# Coordinate transformation in linear cost through the Cartesian-side matrix

**Conventions.** A structure has $N$ atoms, not all on one line unless stated, and Cartesian coordinates $x$, a column of length $3N$. Its internal coordinates $q$ number $n_q\ge 3N-6$ and may be redundant. Each angle or torsion is multiplied by a fixed length, so every $q$ is a length and $B=\partial q/\partial x$ is dimensionless. The set is complete: $Bu=0$ holds exactly when $u$ is an infinitesimal translation or rotation. The columns of $Z$ ($3N\times 6$) span these motions. Further,

$$G=B^TB,\qquad P_{TR}=Z(Z^TZ)^{-1}Z^T,\qquad A=G+P_{TR}.$$

A superscript $+$ marks the Moore–Penrose inverse. Gradients are $g_x=\partial E/\partial x$ and $g_q$, without the minus sign of a force. Iteration counts refer to exact arithmetic.

## Problem 1: From the internal side to the Cartesian side

The chain rule gives $g_x=B^Tg_q$. For redundant coordinates this leaves $g_q$ open, and the solution of least norm is $g_q=(BB^T)^+B\,g_x$. Show that

$$(BB^T)^+B=B(B^TB)^+ .$$

### Solution

Write the singular value decomposition over the nonzero singular values, $B=U\Sigma V^T$, with $U^TU=V^TV=1$ and $\Sigma$ diagonal and positive. Then

$$BB^T=U\Sigma^2U^T,\qquad B^TB=V\Sigma^2V^T,$$

and the Moore–Penrose inverses carry $\Sigma^{-2}$ in place of $\Sigma^2$. Hence

$$(BB^T)^+B=U\Sigma^{-2}U^TU\Sigma V^T=U\Sigma^{-1}V^T,$$
$$B(B^TB)^+=U\Sigma V^TV\Sigma^{-2}V^T=U\Sigma^{-1}V^T .$$

Both sides equal $(B^T)^+$. The matrix to be inverted is $n_q\times n_q$ on the left and $3N\times 3N$ on the right, so the right-hand form has the smaller one when $n_q>3N$.

A small case shows the identity at work. Three atoms move along a line, and $q$ holds all three distances:

$$B=\begin{pmatrix}-1&1&0\\0&-1&1\\-1&0&1\end{pmatrix}.$$

Here $B^TB=3(1-P)$, where $P$ projects on the uniform translation. Therefore $(B^TB)^+=(1-P)/3$, and both sides of the identity equal $B/3$.

## Problem 2: From a pseudoinverse to a linear system

Show that $g_q$ and the least-norm step $dx=B^+dq$ follow from two systems with the invertible matrix $A$:

$$Ay=g_x,\quad g_q=By;\qquad\qquad A\,dx=B^Tdq .$$

### Solution

$G$ is symmetric and its kernel is the range of $P_{TR}$. In an eigenbasis of $G$, the matrix $A$ has the positive eigenvalues of $G$ on the complement of that kernel and the value 1 on the kernel. Thus

$$A^{-1}=G^++P_{TR}.$$

The energy does not change under translation and rotation of the whole structure, so $Z^Tg_x=0$ and $P_{TR}\,g_x=0$. It follows that $y=A^{-1}g_x=G^+g_x$, and Problem 1 gives $By=(BB^T)^+B\,g_x=g_q$.

For the step, $BZ=0$ gives $P_{TR}B^Tdq=0$. Hence

$$dx=A^{-1}B^Tdq=G^+B^Tdq=B^+dq .$$

This is the least-squares solution of $B\,dx=dq$ that contains no rigid motion. It is the first-order step, with $B$ taken at the current structure.

$G$ is sparse when each coordinate involves a few neighbouring atoms. $P_{TR}$ is dense but has rank six, so it is applied through $Z$ in $O(N)$ operations and never stored as a square matrix.

## Problem 3: Condition number of a chain

Take $N\ge5$ atoms at equal spacing $a$ on a line, with displacements $u_i$ in one transverse direction. The coordinates are the signed bend angles times $a$, to first order

$$q_i=u_{i-1}-2u_i+u_{i+1},\qquad q=Du .$$

In this block the rigid motions are one translation and one rotation, with projector $P$. Show that $\kappa$, the condition number of $A=D^TD+P$, grows as $N^4$.

### Solution

**Lower bound.** Take the parabola

$$u_i=\left(i-\tfrac{N+1}{2}\right)^2-\tfrac{N^2-1}{12},\qquad i=1,\dots,N,$$

which is orthogonal to constant and linear displacements. Each of its $N-2$ second differences is 2, and

$$\|u\|^2=\frac{N(N^2-1)(N^2-4)}{180}.$$

The Rayleigh quotient bounds the smallest eigenvalue:

$$\lambda_{\min}(A)\le\frac{4(N-2)}{\|u\|^2}=\frac{720}{N(N^2-1)(N+2)} .$$

An inner diagonal element of $D^TD$ is $1+4+1=6$, so $\lambda_{\max}(A)\ge6$.

**Upper bound.** The nonzero eigenvalues of $D^TD$ are those of $DD^T$. Let $T$ be the tridiagonal matrix of size $N-2$ with 2 on the diagonal and $-1$ beside it. Multiplication gives

$$DD^T=T^2+e_1e_1^T+e_{N-2}e_{N-2}^T .$$

The two added terms are positive semidefinite, and the smallest eigenvalue of $T$ is $4\sin^2\frac{\pi}{2(N-1)}$. The nonzero eigenvalues of $D^TD$ are therefore at least $16\sin^4\frac{\pi}{2(N-1)}$, a value below 1 for $N\ge5$. The triangle inequality gives $\|Du\|\le4\|u\|$, so no eigenvalue exceeds 16.

**Result.** With $\sin t\ge 2t/\pi$ for $0\le t\le\pi/2$,

$$\frac{N(N^2-1)(N+2)}{120}\;\le\;\kappa\;\le\;\frac{1}{\sin^4\frac{\pi}{2(N-1)}}\;\le\;(N-1)^4 .$$

Both ends grow as $N^4$. Diagonalisation of $A$ gives values between the first two bounds:

| $N$ | lower bound | $\kappa$ | upper bound |
|---|---|---|---|
| 20 | 1463 | 5030 | 2.15 × 10⁴ |
| 40 | 22386 | 8.15 × 10⁴ | 3.80 × 10⁵ |

## Problem 4: Iterations of plain conjugate gradients

Solve $Ay=g$ for the chain of Problem 3 by conjugate gradients (CG) from $y=0$, with $g$ free of rigid components. What does the condition number guarantee, and how many iterations does the exact solution take?

### Solution

**Guarantee from $\kappa$.** After $m$ iterations the error in the $A$-norm has shrunk at least by the factor

$$2\left(\frac{\sqrt\kappa-1}{\sqrt\kappa+1}\right)^m\le2e^{-2m/\sqrt\kappa}.$$

A reduction by $\varepsilon$ is thus ensured after $m\ge\frac12\sqrt\kappa\,\ln(2/\varepsilon)$ iterations. By Problem 3 this number grows as $N^2$. It is a sufficient count.

**Guarantee from the dimension.** CG ends after at most as many iterations as there are distinct eigenvalues whose eigenvectors occur in $g$. Rigid motions do not occur, so at most $N-2$ iterations are needed. For large $N$ at fixed $\varepsilon$ this bound is the smaller one.

**A load that needs order $N$ iterations.** Let $g=D^Te_1$, which acts on atoms 1 to 3. The solution is $y=e_1-Pe_1$, because $De_1$ is the first unit vector of the bends and $DP=0$. Its last component is

$$y_N=-P_{N1}=-\frac1N+\frac{3(N-1)}{N(N+1)}=\frac{2N-4}{N(N+1)}\ne0 .$$

Since $Pg=0$, the $m$-th iterate is a combination of $g,Gg,\dots,G^{m-1}g$ with $G=D^TD$. Each factor $G$ reaches two atoms further, so the iterate vanishes beyond atom $2m+1$. The exact solution therefore requires

$$\frac{N-1}{2}\le m\le N-2 .$$

One iteration costs $O(N)$ operations, and for this load plain CG costs order $N^2$.

How much does the condition number overstate the iterations that this load needs? The figure shows the three bounds on $m$ against $N$, with $\varepsilon=$ 1 × 10⁻⁶ and the upper bound $1/\sin^4\frac{\pi}{2(N-1)}$ of Problem 3 in place of $\kappa$. The exact solution is reached between the two lower curves, which grow as $N$, while the count from $\kappa$ lies above both and draws away from them as $N^2$.

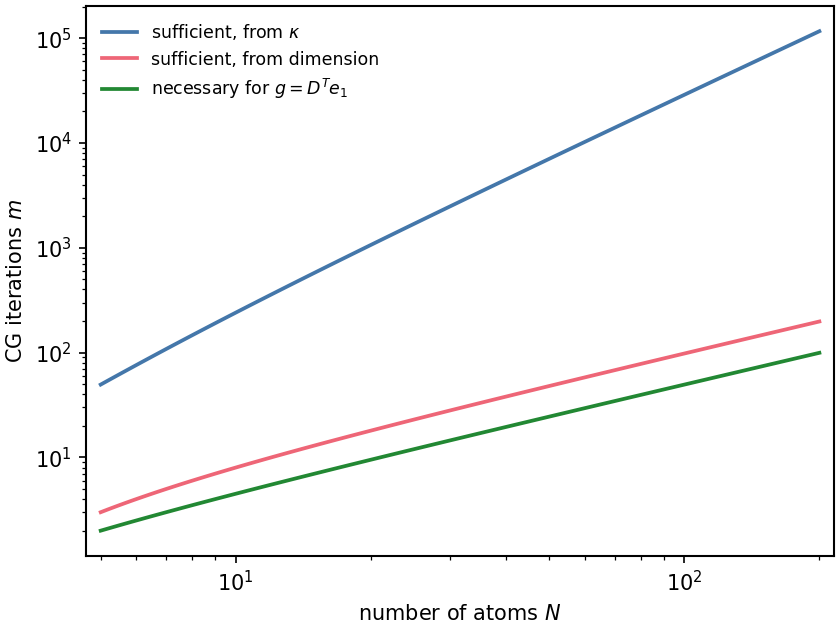

## Problem 5: A banded Cholesky factor restores linear cost

Return to the full $3N$ system. Let the atoms be numbered so that $G$ has half-bandwidth $b$: $G_{ij}=0$ for $|i-j|>b$. $G$ is singular. Construct a positive definite banded matrix from it, and use it to solve $Ay=g$.

### Solution

**Pins.** Choose three atoms that are not on a line. Let $C$ ($6\times3N$) pick out all three displacement components of the first atom, the two components of the second that are normal to the line from the first to the second, and the component of the third that is normal to the plane of the three. A rigid motion with these six components zero leaves the first atom in place, then has its rotation axis along the line, then has no rotation. So $CZ$ is invertible. Define

$$K=G+C^TC .$$

Each row of $C$ touches one atom, so for $b\ge2$ the half-bandwidth stays $b$. If $u^TKu=\|Bu\|^2+\|Cu\|^2=0$, then $u=Zc$ and $CZc=0$, hence $u=0$. $K$ is positive definite and has a Cholesky factor, which keeps the band.

**As a preconditioner.** The difference $A-K=P_{TR}-C^TC$ has rank at most 12. So $K^{-1}A$ is the identity plus a matrix of rank at most 12 and has at most 13 distinct eigenvalues. CG preconditioned with $K$ ends after at most 13 iterations, whatever $N$ is.

**For the two systems of Problem 2.** Their right-hand sides satisfy $Z^Tg=0$, and one solve is enough. Multiply $K\tilde y=g$ by $Z^T$:

$$(CZ)^TC\tilde y=0\;\Rightarrow\;C\tilde y=0\;\Rightarrow\;G\tilde y=g .$$

Then $y=\tilde y-P_{TR}\tilde y$ satisfies $Ay=G\tilde y=g$. Since $BP_{TR}=0$, the internal gradient is $g_q=B\tilde y$ directly. The step $dx$ takes the projection in addition.

**Cost.** One column of the banded factorisation takes at most one root, $b$ divisions and $b(b+1)/2$ updates of two operations each, in total $(b+1)^2$. The two triangular solves take at most $4b+2$ operations per unknown. Therefore

$$\text{factorisation}\le3N(b+1)^2,\qquad\text{solve}\le3N(4b+2).$$

Both are $O(N)$ when $b$ stays fixed as $N$ grows.

## Problem 6: A graphene nanoribbon flake

A model flake is a straight row of six fused hexagons of carbon atoms, without edge hydrogens. It is planar, with angles of 120° and an assumed bond length $a=$ 1.4 Å. Transform a height gradient to torsions, and a torsion step to heights.

### Solution

**Numbering.** Columns $j=0,\dots,M-1$ with $M=13$ run along the flake. Each holds a lower atom ($s=0$) and an upper atom ($s=1$), so $N=2M=26$. The atom number is $2j+s$, counted from 0. Neighbouring columns are $\sqrt3a/2$ apart. Atoms lie at $\pm a/2$ from the axis for even $j$, where a bond joins the pair, and at $\pm a$ for odd $j$.

**Separation.** In a planar structure bond lengths and bond angles do not depend on the heights $z$ to first order, and torsions depend on heights alone. $G$ splits into an in-plane block and a height block, each with three rigid motions. Bond lengths and angles place every atom in the plane, so the in-plane block is complete. A pure height load leaves the in-plane part of the solution zero.

**Torsions.** To first order the departure $\varphi$ of a torsion from planarity is the height of its last atom above the plane of the other three, divided by $a\sin60°$. The scaled coordinate $a\sin60°\,\varphi$ is that height. Two families are used, with $s'=1-s$:

$$t_{j,s}=z_{j,s}-z_{j+1,s}-z_{j+2,s}+z_{j+3,s}\quad(\text{trans}),$$
$$c_{j,s}=z_{j+2,s}-z_{j,s'}-2(z_{j+1,s}-z_{j,s})\quad(\text{cis, even }j).$$

*Completeness.* $t=0$ gives $z_{j,s}=\alpha_s+\beta_sj+\gamma_s(-1)^j$. Then $c=0$ at $j=0$ and $j=2$ requires $\beta_0=\beta_1$ and $\alpha_s-\alpha_{s'}+5\gamma_s-\gamma_{s'}=0$ for both $s$. The sum of the last two conditions gives $\gamma_0=-\gamma_1$. Three free parameters remain, as many as there are rigid motions.

**Conditioning.** On the parabola $z=(j-6)^2$ each $t$ is 4 and each $c$ is 2. For general odd $M\ge9$, centred in the same way, there are $2(M-3)$ trans and $M-1$ cis torsions, and an inner diagonal element of $G$ is 10. The steps of Problem 3 give

$$\kappa\ge\frac{M(M^2-1)(M^2-4)}{36(9M-25)} ,$$

which grows as $N^4$. For the flake this bound is 109, and the height block has $\kappa=$ 288.

**Factor.** Pin atom 0 fully, atom 1 along the flake and in height, and atom 24 in height. In the height block $A-K$ is a positive part of rank three minus another of rank three. So at least 20 of the 26 eigenvalues of $K^{-1}A$ equal 1, and preconditioned CG ends after at most seven iterations.

Atoms that share a coordinate differ by at most 6 in number, which gives $b\le3\cdot6+2=20$ for the full system. The factorisation takes at most 34398 operations and each solve at most 6396. Both bounds grow in proportion to the flake's length.

**Gradient.** Let $\partial E/\partial z$ be $f=$ 0.1 eV/Å on the four end atoms, $-2f$ on the two atoms of the middle column and zero elsewhere. This load has no net force and no net torque. One solve with $K$ and a product with $B$ give $g_q$, and $B^Tg_q$ returns the load. For the lower trans torsion over columns 4 to 7,

$$\frac{\partial E}{\partial\varphi}=a\sin60°\,g_q ,$$

which is 0.364 eV/rad.

**Step.** Ask for a change of 0.04 rad in every trans torsion and 0.0200 rad in every cis torsion. These values belong to the parabola $z=\zeta(j-6)^2$ with $4\zeta=a\sin60°\,\varphi_t$, where $\varphi_t$ is the trans value. The solve with $K$, followed by the projection, returns this parabola minus its mean. The ends rise above the middle by

$$36\,\zeta=9\,a\sin60°\,\varphi_t ,$$

which is 0.436 Å.

**Both transformations together.** The first-order energy change is the same on either side:

$$dE=g_q^Tdq=g_x^Tdx=4f\cdot36\,\zeta ,$$

which is 0.175 eV.

**Wider ribbons.** With at most $p$ atoms per column, a torsion spans at most four columns. Atom numbers within it differ by at most $4p-1$, so $b\le12p-1$ and the factorisation takes at most $3N(12p)^2$ operations. At fixed width this bound is linear in $N$. For flakes whose width grows with their length, $p\propto\sqrt N$, it grows as $N^2$.